Antisymmetric scattering from a Kramers doublet across a spin–orbit pair

1. Premises and conventions

P1. Weak monochromatic light of photon energy E is scattered in second order of the electric-dipole coupling (Kramers–Heisenberg formula). The resonant term, absorption before emission, is kept. The antiresonant term is dropped.

P2. The ground level is a Kramers doublet. Its states m = ±1/2 are degenerate, equally populated and mutually incoherent. There is no magnetic field and no nuclear spin. The final state m′ is not detected.

P3. In sections 2 to 4 the doublet is ²S₁/₂. The intermediate states are the six states of one ²P term, all built on the same three orbitals. Spin–orbit coupling splits the term into ²P₁/₂ at energy E₁ (line D1) and ²P₃/₂ at E₃ = E₁ + Δ (line D2), with Δ > 0. Energies are measured from the ground level.

P4. Every intermediate state has the same lifetime half width at half maximum, Γ. The scatterer undergoes no collision, pure dephasing or rotation during the scattering.

P5. The incident light travels along y and is polarized along z. The scattered light is observed along x, through an analyser along z (intensity I∥) or along y (intensity I⊥). The depolarization ratio is ρ = I⊥/I∥.

Indices a, b, c run over x, y, z and are summed when repeated. ε_abc is the Levi-Civita symbol and σ_c are the Pauli matrices. Angular momenta are in units of ħ, so the spin is σ/2. The label k = 1, 3 of an intermediate level is twice its J. Detunings and energy denominators are

d_k = E_k − E,   g_k = 1/(d_k − iΓ).   (1)

A detuning is positive below its resonance. With μ the dipole operator and Π_k the projector on level k, P1 gives the scattering tensor

α_ab(m′, m) = Σ_k g_k ⟨m′|μ_a Π_k μ_b|m⟩.   (2)

Index b belongs to the absorbed photon and a to the emitted one. Each α_ab is a 2×2 matrix in m′, m.

Let e and e′ be the real unit polarization vectors of the incident and scattered light. Paths through different intermediate levels to the same final state add as amplitudes. By P2, intensities are averaged over m and summed over m′:

I(e′, e) = ½ Tr(T†T),   T = e′_a α_ab e_b.   (3)

A factor common to all polarizations is omitted; it cancels in ρ.

2. The tensor

Step 1. Separate orbit and spin. Use the product states |s⟩|m⟩ and |p_a⟩|m⟩, with real orbitals p_x, p_y, p_z. The dipole does not act on spin, and spherical symmetry gives ⟨p_a|μ_b|s⟩ = M δ_ab with one constant M, chosen real. Let P₁ and P₃ be the 6×6 matrices of Π₁ and Π₃ in the product basis. Then (2) becomes

α_ab = M² [g₁ (P₁)_ab + g₃ (P₃)_ab],   (4)

where (P_k)_ab is the 2×2 spin block between p_a and p_b.

Step 2. Build the projectors. Define K = L·σ. Squaring J = L + σ/2 with L = 1 shows that K has the eigenvalues J(J + 1) − 2 − 3/4. These are −2 for J = 1/2 and +1 for J = 3/2. A projector is the linear function of K that equals 1 on its own level and 0 on the other:

P₁ = (1 − K)/3,   P₃ = (2 + K)/3.   (5)

Step 3. Take the blocks. From L_z p_x = i p_y and its cyclic partners, (L_c)_ab = −i ε_abc. Hence K_ab = −i ε_abc σ_c, and

(P₁)_ab = (δ_ab + i ε_abc σ_c)/3,
(P₃)_ab = (2δ_ab − i ε_abc σ_c)/3.   (6)

The symmetric parts are in the ratio 1 : 2. The antisymmetric parts are equal and opposite, as P₁ + P₃ = 1 requires.

Step 4. Insert (6) into (4):

α_ab = A δ_ab + i B ε_abc σ_c,   (7)

A = M² (g₁ + 2g₃)/3,   B = M² (g₁ − g₃)/3.   (8)

A is the scalar amplitude; it leaves the spin state unchanged. B is the antisymmetric amplitude; it acts on the doublet through σ. The tensor has no traceless symmetric part. For Γ = 0 the amplitudes in units of M² are (1/d₁ + 2/d₃)/3 and (1/d₁ − 1/d₃)/3.

3. Intensities

Step 5. Contract (7) with the polarizations:

T = A (e′·e) + i B (e′×e)·σ.

Use Tr σ_c = 0 and Tr(σ_a σ_b) = 2δ_ab in (3). The cross term between A and B vanishes. With θ the angle between e′ and e,

I(e′, e) = |A|² cos²θ + |B|² sin²θ.   (9)

This depends on the two polarizations through θ alone. Averaging over orientations of the scatterer therefore leaves it unchanged.

Step 6. Apply P5. The two tensor elements are α_zz = A and α_yz = iBσ_x. With m quantized along z, the parallel light conserves m and the perpendicular light reverses it. Equation (9) gives I∥ = |A|² and I⊥ = |B|², so

ρ = |B|²/|A|² = |g₁ − g₃|²/|g₁ + 2g₃|².   (10)

For Γ = 0 this reads

ρ = (1/d₁ − 1/d₃)²/(1/d₁ + 2/d₃)².   (11)

Check by invariants. For randomly oriented scatterers in the geometry P5, Placzek's formula is

ρ = (5Σ¹ + 3Σ²)/(10Σ⁰ + 4Σ²).   (12)

Here Σ⁰, Σ¹ and Σ² (superscripts are ranks) are the sums of squared moduli of the elements of the isotropic, antisymmetric and traceless symmetric parts of α, averaged over m and summed over m′. Equation (7) has Σ⁰ = 3|A|², Σ¹ = 6|B|² and Σ² = 0, which returns (10). If Σ¹ = 0, (12) gives ρ ≤ 3/4. A ratio above 3/4 thus proves an antisymmetric part.

4. Dispersion of the depolarization ratio

Step 7. Put both amplitudes over the common denominator (d₁ − iΓ)(d₃ − iΓ):

g₁ − g₃ = Δ g₁g₃,
g₁ + 2g₃ = (2d₁ + d₃ − 3iΓ) g₁g₃ = 3(E₀ − E − iΓ) g₁g₃,

where

E₀ = (2E₁ + E₃)/3 = E₁ + Δ/3.

The factor g₁g₃ carries both resonances and cancels in (10):

ρ(E) = (Δ/3)²/[(E − E₀)² + Γ²].   (13)

Under P1–P5, ρ is a Lorentzian of half width Γ centred at E₀, one third of the way from D1 to D2.

Consequences of (13):

(a) On D1, E − E₀ = −Δ/3. Then ρ = 1/(1 + 9Γ²/Δ²), which tends to 1 as Γ/Δ → 0.

(b) On D2, E − E₀ = 2Δ/3. Then ρ = 1/(4 + 9Γ²/Δ²), which tends to 1/4.

(c) At E₀, ρ = Δ²/(9Γ²), which diverges as Γ/Δ → 0. Here d₁ = −Δ/3 and d₃ = 2Δ/3. For Γ = 0 the two paths cancel in A and add in B, so the parallel light vanishes and the perpendicular light remains.

(d) Far away, with d = E₀ − E and |d| ≫ Δ, Γ, the amplitudes are A → M²/d and B → M²Δ/(3d²). So ρ → Δ²/(9d²), falling as 1/d².

(e) For Δ = 0, B vanishes at every E. The intermediate projectors then sum to the unit matrix, and nothing couples the light to the spin.

(f) ρ exceeds 3/4 where (E − E₀)² + Γ² < 4Δ²/27. This window exists if Γ < 2Δ/√27.

Check of (a) and (b) by coupling coefficients. Light polarized along z takes m = 1/2 to the state with J_z = 1/2. The part of that state with L_z = 0 radiates with z polarization. The part with L_z = 1 has reversed spin and radiates equally with x and y polarization. The squared Clebsch–Gordan coefficients of the two parts are 1/3 and 2/3 for J = 1/2, so ρ = (1/3)/(1/3) = 1. They are 2/3 and 1/3 for J = 3/2, so ρ = (1/6)/(2/3) = 1/4.

Sum over polarizations. Adding (9) for three orthogonal e′ and using (8),

|A|² + 2|B|² = M⁴ (|g₁|² + 2|g₃|²)/3.   (14)

The cross terms between the two levels cancel. Their interference redistributes the light among polarizations and leaves this sum unchanged.

5. Why the electronic tensor (2) is symmetric for a nondegenerate ground level

Let X_ab = μ_a Π_k μ_b for one level k. In zero field both μ and Π_k are Hermitian and even under time reversal Θ. So X_ab is time-even, and its adjoint is X_ba.

Its antisymmetric part is iY, with Y = (X_ab − X_ba)/(2i). Y is Hermitian. It is time-odd, because Θ changes the sign of i. For any state ψ it follows that

⟨Θψ|Y|Θψ⟩ = −⟨ψ|Y|ψ⟩.   (15)

For a nondegenerate ground state, Θψ equals ψ up to a phase. Then (15) forces ⟨Y⟩ = 0, and the electronic tensor (2) is symmetric.

For a Kramers doublet, Θψ is the orthogonal partner of ψ. Then (15) says that Y is traceless within the doublet. A traceless Hermitian 2×2 matrix is a real combination of Pauli matrices, which is the form found in (7).

6. An octahedral Kramers doublet

Replace P3 by:

P3′. The scatterer has the symmetry O_h. Its ground doublet belongs to the representation Γ7g of the double group. The intermediate levels are a doublet Γ7u at E₁ and a quartet Γ8u at E₃ = E₁ + Δ. (Γ with a numeral is a symmetry label, not a width.)

Step 8. Reduce the problem to section 2. Under the rotations of the octahedron a spin 1/2 transforms as Γ6, and Γ7 = A₂⊗Γ6. The representation A₂ consists of signs ±1. The dipole transforms as T₁, like the p orbitals. So the six states μ_b|m⟩ transform like |p_b⟩|m⟩, apart from an overall sign for each rotation.

They split as T₁⊗Γ7 = Γ7 ⊕ Γ8. An overall sign does not change invariant subspaces, so the projectors on these two parts are again P₁ and P₃ of (6). Now σ acts on the two states of the ground doublet.

Step 9. Apply Schur's lemma. The 6×6 matrix ⟨m′|μ_a Π_k μ_b|m⟩ commutes with all the rotations, and level k couples to the part of its own symmetry. The matrix is therefore a multiple of P_k. Fix the multiple by the line strength

f_k = ⟨m|μ_z Π_k μ_z|m⟩.

Since (P₁)_zz = 1/3 and (P₃)_zz = 2/3, the multiples are 3f₁ and 3f₃/2. Equation (7) holds again, with

A = f₁g₁ + f₃g₃,   B = f₁g₁ − f₃g₃/2.   (16)

Equation (9) follows as before, so the result covers randomly oriented complexes. With the strength ratio r = f₃/f₁,

ρ = |g₁ − r g₃/2|²/|g₁ + r g₃|²
  = [(d₃ − r d₁/2)² + (1 − r/2)²Γ²]/[(d₃ + r d₁)² + (1 + r)²Γ²].   (17)

The ²S–²P case is f₁ = M²/3, f₃ = 2M²/3, that is r = 2. For general r > 0:

(a) In the limit Γ/Δ → 0, ρ = 1 at E₁ and ρ = 1/4 at E₃. These two values are fixed by symmetry and do not depend on r.

(b) For Γ = 0, A vanishes at E = E₁ + Δ/(1 + r).

(c) Far from both levels, ρ tends to (2 − r)²/[4(1 + r)²].

The position "one third of the way" and the decay to zero as 1/d² thus both require r = 2.

7. Strength ratio in a model of IrCl₆²⁻

Define the model as follows. The ground term is ²T2g, one hole in a metal t2g shell, with its Γ7g component lowest and alone populated. The intermediate term is ²T2u, with the hole in a ligand t2u shell. Spin–orbit coupling acts within each term and does not mix terms.

Step 10. Since T₂ = A₂⊗T₁, each orbital triplet carries an effective L = 1 with the matrices of step 3. Effective J = 1/2 is Γ7 and effective J = 3/2 is Γ8.

T₁ occurs once in T₂⊗T₂, as the antisymmetric product. The element of μ_c from orbital b of t2g to orbital a of t2u is therefore M′ε_abc = iM′(L_c)_ab, with one real constant M′. The dipole acts as the effective L.

Step 11. Within J = 1/2 the projection theorem gives

L → J × [J(J + 1) + 2 − 3/4]/[2J(J + 1)] = (4/3) J.

Hence f₁ = M′² (4/3)² (1/2)² = 4M′²/9.

By closure over the ²T2u term, f₁ + f₃ = M′²⟨L_z²⟩. A level with J = 1/2 supports no second-rank tensor, so the three ⟨L_c²⟩ are equal, and their sum is 2. Thus f₁ + f₃ = 2M′²/3, and

f₃ = 2M′²/9,   r = 1/2.   (18)

In this model the zero of A lies two thirds of the way from E₁ to E₃, and ρ tends to 1/4 far away. At Δ = 0, (16) gives B = M′²g₁/3, which is not zero: spin and orbit are already coupled in the ground doublet.

8. The a1g fundamental

P6. One harmonic a1g mode has the quantum ħω in all three electronic levels. Both intermediate levels are displaced along it by the same amount, with Huang–Rhys factor S. Transition dipoles and Δ do not depend on the coordinate (Condon premise). No other mode couples. The scatterer starts in the vibrational ground state, and E₁, E₃ now denote the zero-phonon energies.

Step 12. An a1g displacement preserves O_h, so steps 8 and 9 hold at every value of the coordinate. Each vibronic state is an electronic state times an oscillator state. For the Stokes transition 0 → 1, the electronic factors in (2) are unchanged and g_k is replaced by Φ_k = Φ(d_k), with

Φ(d) = Σ_v ⟨1|ṽ⟩⟨ṽ|0⟩/(d + vħω − iΓ).   (19)

Here |ṽ⟩ is level v = 0, 1, 2, … of the displaced oscillator.

Step 13. Evaluate the overlaps. With ladder operators â and â†, write |ṽ⟩ = D|v⟩ and D = exp[√S (â† − â)]. This fixes the sign of the coordinate, which cancels in ρ. Normal ordering of D gives

⟨0|ṽ⟩ = exp(−S/2) (−√S)^v/√(v!).

Use ⟨1| = ⟨0|â and âD = D(â + √S):

⟨1|ṽ⟩ = √v ⟨0|D|v − 1⟩ + √S ⟨0|D|v⟩ = [(S − v)/√S] ⟨0|ṽ⟩.

With the Poisson weights w_v = exp(−S) S^v/v!,

Φ(d) = Σ_v w_v (S − v)/[√S (d + vħω − iΓ)].   (20)

Since v w_v = S w_(v−1), shifting the index in the term with v pairs neighbouring denominators:

Φ(d) = √S ħω Σ_v w_v/[(d + vħω − iΓ)(d + (v + 1)ħω − iΓ)].   (21)

Step 14. Replace g_k by Φ_k in (16). The depolarization ratio of the fundamental is

ρ = |Φ₁ − rΦ₃/2|²/|Φ₁ + rΦ₃|².   (22)

Consequences, under P1, P2, P3′ and P4–P6:

(a) If Φ₁ dominates, ρ → 1. If Φ₃ dominates, ρ → 1/4. For a nondegenerate ground state in O_h the electronic tensor is invariant under the group, hence a multiple of δ_ab, and the same mode would have ρ = 0. The depolarization of this totally symmetric band comes from the doublet.

(b) As |d| → ∞ at fixed S, ħω and Γ > 0, (21) and Σ w_v = 1 give Φ → √S ħω/d². Unlike 1/d, this has the same sign on both sides of a resonance.

(c) Between two levels so widely separated that (b) applies to both, A is proportional to 1/d₁² + r/d₃² and has no zero. The cancellation moves to B, proportional to 1/d₁² − r/(2d₃²). For r = 2 its zero is at the midpoint.

(d) Far outside the pair, for r = 2, B/A → (d₃² − d₁²)/(d₃² + 2d₁²) → 2Δ/(3d). So ρ → 4Δ²/(9d²), four times the elastic value of section 4. For r = 1/2, Φ₁/Φ₃ → 1 gives ρ → 1/4.

9. Numerical illustration

Take the a1g mode of the IrCl₆²⁻ model of section 7, with energies expressed as wavenumbers. The assumed parameters are Δ = 1500 cm⁻¹, ħω = 350 cm⁻¹, Γ = 100 cm⁻¹ and S = 0.3. The results are those of the model. The sum (20) is carried to v = 14.

Excite at the Γ7u origin, E = E₁, so that d₁ = 0 and d₃ = Δ. Equation (20) gives

ħωΦ₁ = −0.319 + 1.34 i,
ħωΦ₃ = 0.0218 + 0.00255 i.

With r = 1/2, (22) gives ρ = 1.003. This exceeds the bound 3/4 for a symmetric tensor.

The table follows ρ across the pair. "Elastic" is the unshifted line of the same scatterer with S set to 0, from (17). "a1g" is the fundamental, from (22). The columns with r = 2 use the strengths of the ²S–²P case, for which (17) reduces to (13).

(E − E₁)/Δ | elastic, r = 2 | elastic, r = 1/2 | a1g, r = 2 | a1g, r = 1/2
−1 | 0.0623 | 0.490 | 0.205 | 0.659
0 | 0.962 | 0.993 | 1.01 | 1.00
1/3 | 25 | 2.17 | 1.01 | 1.01
2/3 | 0.962 | 25.2 | 0.153 | 0.481
1 | 0.248 | 0.250 | 0.264 | 0.311
2 | 0.0399 | 0.0630 | 0.145 | 0.0146

The elastic ratio reaches 25 one third of the way across for r = 2, and 25.2 two thirds of the way across for r = 1/2. These are the zeros of the undamped scalar amplitude, filled in by Γ. At the same two energies the ratio of the fundamental is less than a tenth of the elastic one.

The plot below follows the four ratios of the table continuously, on a logarithmic scale, for Δ = 1500 cm⁻¹, ħω = 350 cm⁻¹, Γ = 100 cm⁻¹ and, for the fundamental, S = 0.3. The Γ7u and Γ8u origins lie at 0 and 1 on the horizontal axis, and between them the elastic peak moves from 1/3 to 2/3 as r changes from 2 to 1/2. Wherever a curve rises above the horizontal line ρ = 3/4, the ratio alone proves an antisymmetric part of the tensor.

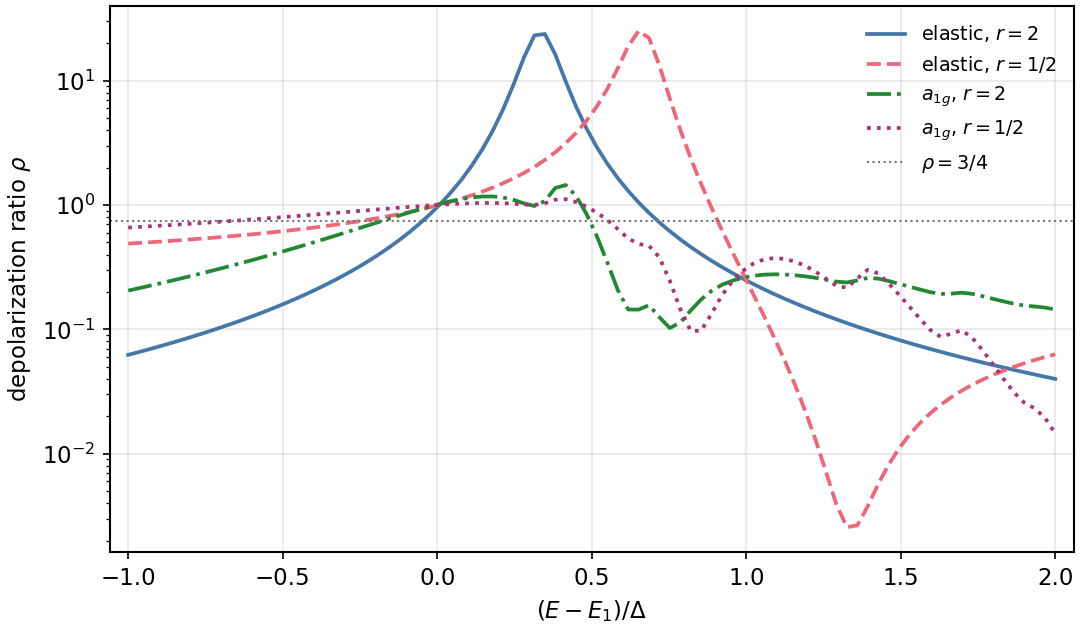

One splitting below the pair, the fundamental is more depolarized for r = 1/2 than for r = 2, with 0.659 against 0.205.

For the model's own ratio r = 1/2, the a1g band has ρ = 1.00 at the Γ7u origin and ρ = 0.311 at the Γ8u origin. The second value lies above the isolated-level limit 1/4 because the Γ7u amplitude still contributes there.